Local Field Enhancement from Sinusoidal Line-Edge Roughness: Recovering the Wall from the Field

Two parallel copper lines are separated by a dielectric. The facing wall of one line is flat, and that of the other carries a sinusoidal roughness of known wavelength λ. The roughness amplitude a, the mean spacing s and the potential difference V between the lines are unknown. They are to be found from the field strength at four points.

The data

A crest is a point where the rough wall comes closest to the flat one, and a trough is a point where it lies farthest away. A field map of the gap gives the values below. They are made for this exercise and rounded as data are. The quoted uncertainties are standard errors, include the rounding and are independent of one another.

Wavelength λ: 30.0 ± 0.2 nm
Rough wall, at a crest: 0.1215 ± 0.0005 V/nm
Rough wall, at a trough: 0.0796 ± 0.0005 V/nm
Flat wall, opposite a crest: 0.10117 ± 0.00002 V/nm
Flat wall, opposite a trough: 0.09988 ± 0.00002 V/nm

The model

The copper surfaces are equipotentials. The dielectric is linear, isotropic and uniform, and it holds no space charge. Nothing varies along the lines. The potential φ(x, y) then obeys Laplace's equation, and the permittivity drops out.

Let the flat wall be y = 0 with φ = 0, and the rough wall y = s − h(x) with φ = V, where h = a cos(qx) and q = 2π/λ. Positive h means copper displaced towards the flat line. The field is counted as E = ∂φ/∂y, which is the field strength at crests and troughs, where ∂φ/∂x vanishes by symmetry. The reference field is E₀ = V/s.

Write φ = E₀y + φ₁, with φ₁ of first order in a. On the rough wall the condition φ = V reads, to first order,

E₀(s − h) + φ₁(x, s) = V, so φ₁(x, s) = E₀ a cos(qx).

The solution of Laplace's equation that meets this condition and vanishes at y = 0 is

φ₁ = E₀ a cos(qx) sinh(qy)/sinh(qs).

The unperturbed field E₀ is uniform, so moving the point of evaluation from y = s to the displaced wall changes the field in second order. To first order the fields at the two walls are therefore

rough wall: E/E₀ = 1 + aq coth(qs) cos(qx),
flat wall: E/E₀ = 1 + [aq/sinh(qs)] cos(qx).

At a crest of the rough wall the enhancement factor is 1 + aq coth(qs). It tends to 1 + a/s for qs → 0, where the local gap sets the field, and to 1 + aq for qs → ∞, where the slope scale aq sets it.

The first-order response is linear in h, so it also covers a random wall. Let h be statistically homogeneous with zero mean and one-sided power spectrum S(q), normalised by ⟨h²⟩ = ∫₀^∞ S(q) dq. Different wave numbers are uncorrelated, their contributions to the variance add, and at the rough wall

⟨(E/E₀ − 1)²⟩ = ∫₀^∞ S(q) q² coth²(qs) dq.

Inversion

For each wall, let M be half the sum and D half the difference of the crest and trough fields. The contrast K = D/M needs no knowledge of V. With the subscripts r for the rough and f for the flat wall, and with the abbreviations b = aq and u = qs, the model gives

K_r = b coth u, K_f = b/sinh u, M_r = M_f = E₀.

The ratio of the contrasts is cosh u. The difference of their squares is b², because coth²u − 1/sinh²u = 1. Hence

s = (λ/2π) arccosh(K_r/K_f),
a = (λ/2π) √(K_r² − K_f²),
V = M_f s.

Four fields determine three parameters, which leaves one test of the model: M_r and M_f must agree. The data give M_r = 0.10055 V/nm and M_f = 0.10053 V/nm. Their difference is smaller than its standard error, 3.5 × 10⁻⁴ V/nm.

The contrasts are K_r = 0.2084 and K_f = 0.00642. They yield u = 4.173 and b = 0.2083, and from these

a = 0.9943 nm, s = 19.93 nm, V = 2.003 V.

These are first-order estimates, to be corrected below.

The flat wall is needed for the spacing. Differentiation of K_r at fixed a and q gives

∂ln K_r/∂ln s = −2u/sinh(2u),

which is −0.0040 here. The rough-wall contrast thus responds to a relative change of s with this small factor, whereas it is proportional to a.

How the errors carry through

Denote small relative errors by r = δK_r/K_r, f = δK_f/K_f and l = δλ/λ. Differentiation of cosh u = K_r/K_f gives sinh u δu = cosh u (r − f), so

δu = coth u (r − f).

Differentiation of b² = K_r² − K_f² gives b δb = K_r² r − K_f² f. Division by b² leads to

δb/b = coth²u r − f/sinh²u.

Since a = bλ/2π and s = uλ/2π, the errors of the two lengths are

δa/a = coth²u r − f/sinh²u + l,
δs/s = g(r − f) + l, with g = coth u/u.

The factor g is 0.240. A relative error of either contrast enters the spacing multiplied by this factor. An error of the wavelength enters both lengths in full, and it cancels in a/s = b/u.

The contrast errors follow from the field errors. If both fields at a wall have standard error σ, then M and D each have standard error σ/√2. They are uncorrelated, since the covariance of the half-sum and the half-difference is (σ² − σ²)/4 = 0. Therefore

(σ_K/K)² = (σ²/2)(1/D² + 1/M²).

This gives relative standard errors σ_r = 1.7 percent for K_r and σ_f = 2.2 percent for K_f. That of λ is σ_l = 0.67 percent. The three errors are independent, so

(σ_a/a)² = coth⁴u σ_r² + σ_f²/sinh⁴u + σ_l²,
(σ_s/s)² = g²(σ_r² + σ_f²) + σ_l²,
cov(a, s)/(as) = g(coth²u σ_r² + σ_f²/sinh²u) + σ_l².

All terms of the covariance are positive. An error that makes a too large thus tends to make s too large as well, with correlation coefficient 0.66.

The voltage needs one more step, since M_f enters it directly and also through K_f. Let m = δM_f/M_f and d = δD_f/D_f, so that f = d − m. Then

δV/V = m + δs/s = (1 + g)m + g(r − d) + l.

The four errors on the right are uncorrelated, and with σ_m and σ_d for the standard errors of m and d,

(σ_V/V)² = (1 + g)²σ_m² + g²(σ_r² + σ_d²) + σ_l².

The results are σ_a = 0.018 nm, σ_s = 0.19 nm and σ_V = 0.019 V.

The error of the first-order model

The inversion used fields to first order in a. Its systematic error can be found by solving the boundary-value problem without that expansion. Take

φ/V = A₀ qy + Σ Aₙ [sinh(nqy)/sinh(nqs)] cos(nqx), n = 1 to 8.

Each term obeys Laplace's equation and vanishes on the flat wall. The nine coefficients follow from φ = V at nine points of the displaced wall, equally spaced in x from a crest to the next trough. With the first-order estimates inserted, φ/V at the point midway between the crest and its neighbour in this set differs from 1 by 9 × 10⁻⁹.

The crest and trough fields of this solution are then treated as data and passed through the first-order inversion. Instead of the parameters put in, it returns

a = 0.9836 nm, s = 19.85 nm, V = 2.006 V.

For each parameter the shift is smaller than the standard error. To remove it, let θ stand for the three parameters and T(θ) for the result of this cycle of full solution and first-order inversion. The parameters sought satisfy T(θ) = θ̂, where θ̂ is the first-order estimate from the data. One step of fixed-point iteration from θ̂ gives

θ = θ̂ − [T(θ̂) − θ̂] = 2θ̂ − T(θ̂).

As a check, the cycle is repeated with the corrected parameters. It returns a = 0.9940 nm, s = 19.92 nm and V = 2.003 V. These differ from the first-order estimates by less than a tenth of the standard errors, so one step suffices at the precision of the data.

Result

With the correction treated as a fixed shift, the standard errors carry over:

a = 1.01 ± 0.02 nm
s = 20.0 ± 0.2 nm
V = 2.00 ± 0.02 V

For these parameters the first-order formula gives a crest field of 1.211 times V/s, and the full solution gives 1.215 times V/s. The long-wavelength expression 1 + a/s would give 1.050. At this wavelength and spacing, the reduction of the local gap therefore accounts for less than half of the field excess at a crest.

The comparison of the first-order crest field with its long-wavelength expression is extended in the figure to other wavelengths, with a = 1.01 nm and s = 20.0 nm held fixed. The first-order factor passes from 1 + aq at short wavelengths to 1 + a/s at long ones, and the two limits cross at λ = 2πs = 126 nm. The wavelength of the data lies well on the short side, where the curve almost coincides with 1 + aq.

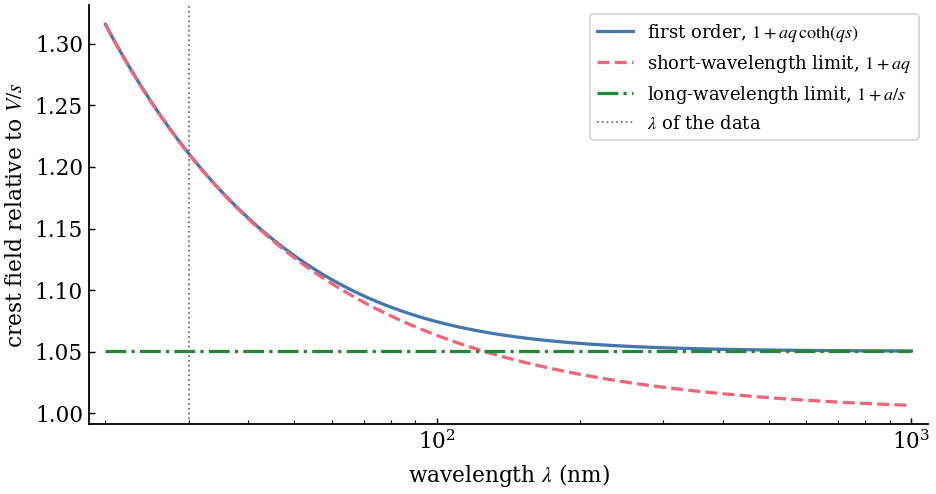

